\section{Core polarisation and the back-bond angle of a dangling bond}

The $P_b$ centre at the Si(111)/SiO$_2$ interface is modelled here as a silicon atom with three equivalent back bonds and one unpaired electron in a dangling hybrid along the threefold axis. Its $^{29}$Si hyperfine tensor gives the $s$ fraction $c$ of that hybrid, and $c$ gives the angle $\theta$ between the dangling orbital and each back bond:
\begin{equation}
\cos\theta=-\sqrt{\frac{c}{2+c}} .
\label{eq:angle}
\end{equation}
This page examines one assumption: that the isotropic hyperfine coupling comes entirely from the $s$ part of the dangling hybrid. Dropping it adds the spin polarisation of the closed core shells.

\subsection{Where the assumption enters}

\textbf{Step 1: from $c$ to the angle.} Take real, normalised, mutually orthogonal hybrids built from one $s$ and three $p$ orbitals of the silicon atom, and let each back bond point along its hybrid. With the $z$ axis along the dangling orbital and the unit vector $\mathbf n_k$ along back bond $k$,
\begin{equation}
|d\rangle=\sqrt{c}\,|s\rangle+\sqrt{1-c}\,|p_z\rangle,\qquad
|b_k\rangle=\sqrt{a}\,|s\rangle+\sqrt{1-a}\,|p_{\mathbf n_k}\rangle .
\end{equation}
The four hybrids together contain one whole $s$ orbital, so $c+3a=1$ and $a=(1-c)/3$. Orthogonality of $|d\rangle$ and $|b_k\rangle$ requires
\begin{equation}
\sqrt{ca}+\sqrt{(1-c)(1-a)}\,\cos\theta=0 .
\end{equation}
Inserting $a$ and $1-a=(2+c)/3$ gives \eqref{eq:angle}. No hyperfine data have been used so far.

\textbf{Step 2: from the tensor to $c$.} The principal values of the axial tensor are written as
\begin{equation}
A_\parallel=A_{\mathrm{iso}}+2A_{\mathrm{dip}},\qquad
A_\perp=A_{\mathrm{iso}}-A_{\mathrm{dip}} .
\end{equation}
Let $\eta$ be the population of the unpaired electron on the silicon atom, and leave out contributions from spin on other atoms. Let $a_s$ be the isotropic coupling for unit $s$ population and $b_p$ the dipolar coupling for unit $p$ population. A $p$ orbital vanishes at the nucleus, and a spherical $s$ density has no dipolar part. If the unpaired electron is the sole source of spin density, then
\begin{equation}
A_{\mathrm{iso}}=\eta\,c\,a_s,\qquad A_{\mathrm{dip}}=\eta\,(1-c)\,b_p .
\label{eq:simple}
\end{equation}
The first of these relations is where the assumption enters. Dividing the two removes $\eta$ and defines an apparent fraction $c_0$:
\begin{equation}
x_0\equiv\frac{A_{\mathrm{iso}}/a_s}{A_{\mathrm{dip}}/b_p}=\frac{c_0}{1-c_0} .
\label{eq:x0}
\end{equation}

\subsection{What core polarisation adds}

The unpaired electron acts through exchange on the closed $1s$, $2s$ and $2p$ shells and gives them a small spin density. Two premises are used: the core is spherical, and its response is linear in the density matrix $\rho=\eta|d\rangle\langle d|$. Polarisation of the back-bond electrons is left out.

The isotropic coupling is then a linear function of $\rho$ that does not change when the hybrid is rotated. It can therefore be evaluated with $\rho$ averaged over all directions $\mathbf n$ of the hybrid axis. Since $\langle n_i\rangle=0$ and $\langle n_in_j\rangle=\delta_{ij}/3$, the cross terms between $s$ and $p$ drop out:
\begin{equation}
\bar\rho=\eta\left[c\,|s\rangle\langle s|+\frac{1-c}{3}\sum_{i=x,y,z}|p_i\rangle\langle p_i|\right].
\end{equation}
Hence
\begin{equation}
A_{\mathrm{iso}}=\eta\left[c\,a_s+(1-c)\,a_c\right],
\label{eq:core}
\end{equation}
where $a_c$ is the isotropic coupling that unit $p$ population induces through the core. From here on, $a_s$ includes the core response to unit $s$ population.

The dipolar part keeps its form. It is a traceless symmetric tensor, linear in $\rho$. Under rotations the $s$--$s$ part of $\rho$ is a scalar and the $s$--$p$ part is a vector, so neither can supply such a tensor. The $p$--$p$ part can, in proportion to $\eta(1-c)$. The core response is thus absorbed in $b_p$.

Define $\kappa=a_c/a_s$ and $x=c/(1-c)$, where $c$ is now the true fraction. Equations \eqref{eq:x0} and \eqref{eq:core} give
\begin{equation}
x_0=x+\kappa,\qquad x=x_0-\kappa .
\label{eq:shift}
\end{equation}
Core polarisation shifts the ratio by a constant. A positive $\kappa$ makes the apparent $s$ fraction too large.

\subsection{First correction to the angle}

Substituting $c=x/(1+x)$ into \eqref{eq:angle} gives
\begin{equation}
\cos\theta=-\sqrt{\frac{x}{2+3x}},\qquad
\frac{d\theta}{dx}=\frac{1}{(2+3x)\sqrt{2x(1+x)}} .
\label{eq:slope}
\end{equation}
Let $\theta_0$ be the angle that \eqref{eq:angle} gives for $c_0$. Expanding about $x_0$ with $x-x_0=-\kappa$, and writing the slope in terms of $c_0$, yields the first correction:
\begin{equation}
\boxed{\;\theta-\theta_0\simeq-\kappa\,\frac{(1-c_0)^2}{(2+c_0)\sqrt{2c_0}}\;}
\label{eq:first}
\end{equation}
The result is in radians. The corresponding change in $s$ fraction is $c-c_0\simeq-\kappa(1-c_0)^2$, because $dc/dx=(1-c)^2$.

The next order shows when the linear formula can be used. Differentiating \eqref{eq:slope} once more multiplies the right side of \eqref{eq:first} by
\begin{equation}
1+\frac{\kappa}{2}\left[\frac{3}{2+3x_0}+\frac{1+2x_0}{2x_0(1+x_0)}\right].
\label{eq:second}
\end{equation}
The second term in the bracket grows as $1/(2x_0)$ for small $x_0$. The expansion therefore requires $|\kappa|\ll x_0$, a stricter condition than $|\kappa|\ll1$ when the hybrid is nearly pure $p$.

\subsection{Size for the $P_b$ centre}

Take an apparent $s$ fraction $c_0=0.12$ as given, evaluated with \eqref{eq:x0}. Then $x_0=0.136$, and the uncorrected angle is $\theta_0=103.76^\circ$.

For the core term, use an assumed magnitude $|\kappa|=0.01$ and consider both signs. The table gives the angle from \eqref{eq:shift} and \eqref{eq:slope} without expansion, and compares its shift with the linear formula \eqref{eq:first}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\kappa$ & true $c$ & $\theta$ (deg) & full shift (deg) & linear shift (deg)\\
\hline
$0.01$ & $0.112$ & $103.32$ & $-0.439$ & $-0.427$\\
$-0.01$ & $0.128$ & $104.18$ & $0.416$ & $0.427$\\
\hline
\end{tabular}
\end{center}

For positive $\kappa$ the factor \eqref{eq:second} equals $1.027$, which accounts for most of the difference between the last two columns.

A useful scale is the distance to the tetrahedral angle, which \eqref{eq:angle} gives at $c=1/4$. That angle lies $5.71^\circ$ above $\theta_0$, so the linear correction amounts to $7.5$ percent of this distance. With positive $\kappa$ the true geometry is flatter than the uncorrected analysis suggests; with negative $\kappa$ it is closer to tetrahedral.

The full angle bends below the straight line of the linear formula on both sides of $\kappa=0$, and it drops steeply as $\kappa$ approaches $x_0$. Both angles are plotted against $\kappa$ at the fixed apparent fraction $c_0=0.12$, over a range much wider than the assumed $|\kappa|$, with the tetrahedral angle as a horizontal line.

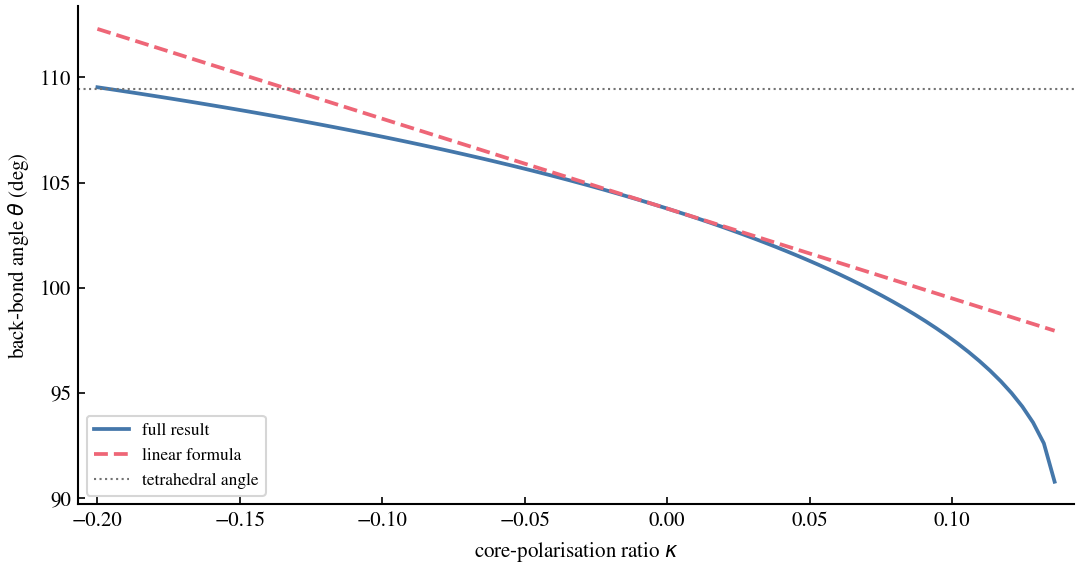

Equation \eqref{eq:first} can also be read backwards. At this $c_0$, an angular error of one degree corresponds to first order to $|\kappa|=0.0234$. The angles in the table are results of the model with the assumed $\kappa$; a value of $a_c/a_s$ for silicon would fix both the sign and the size of the correction.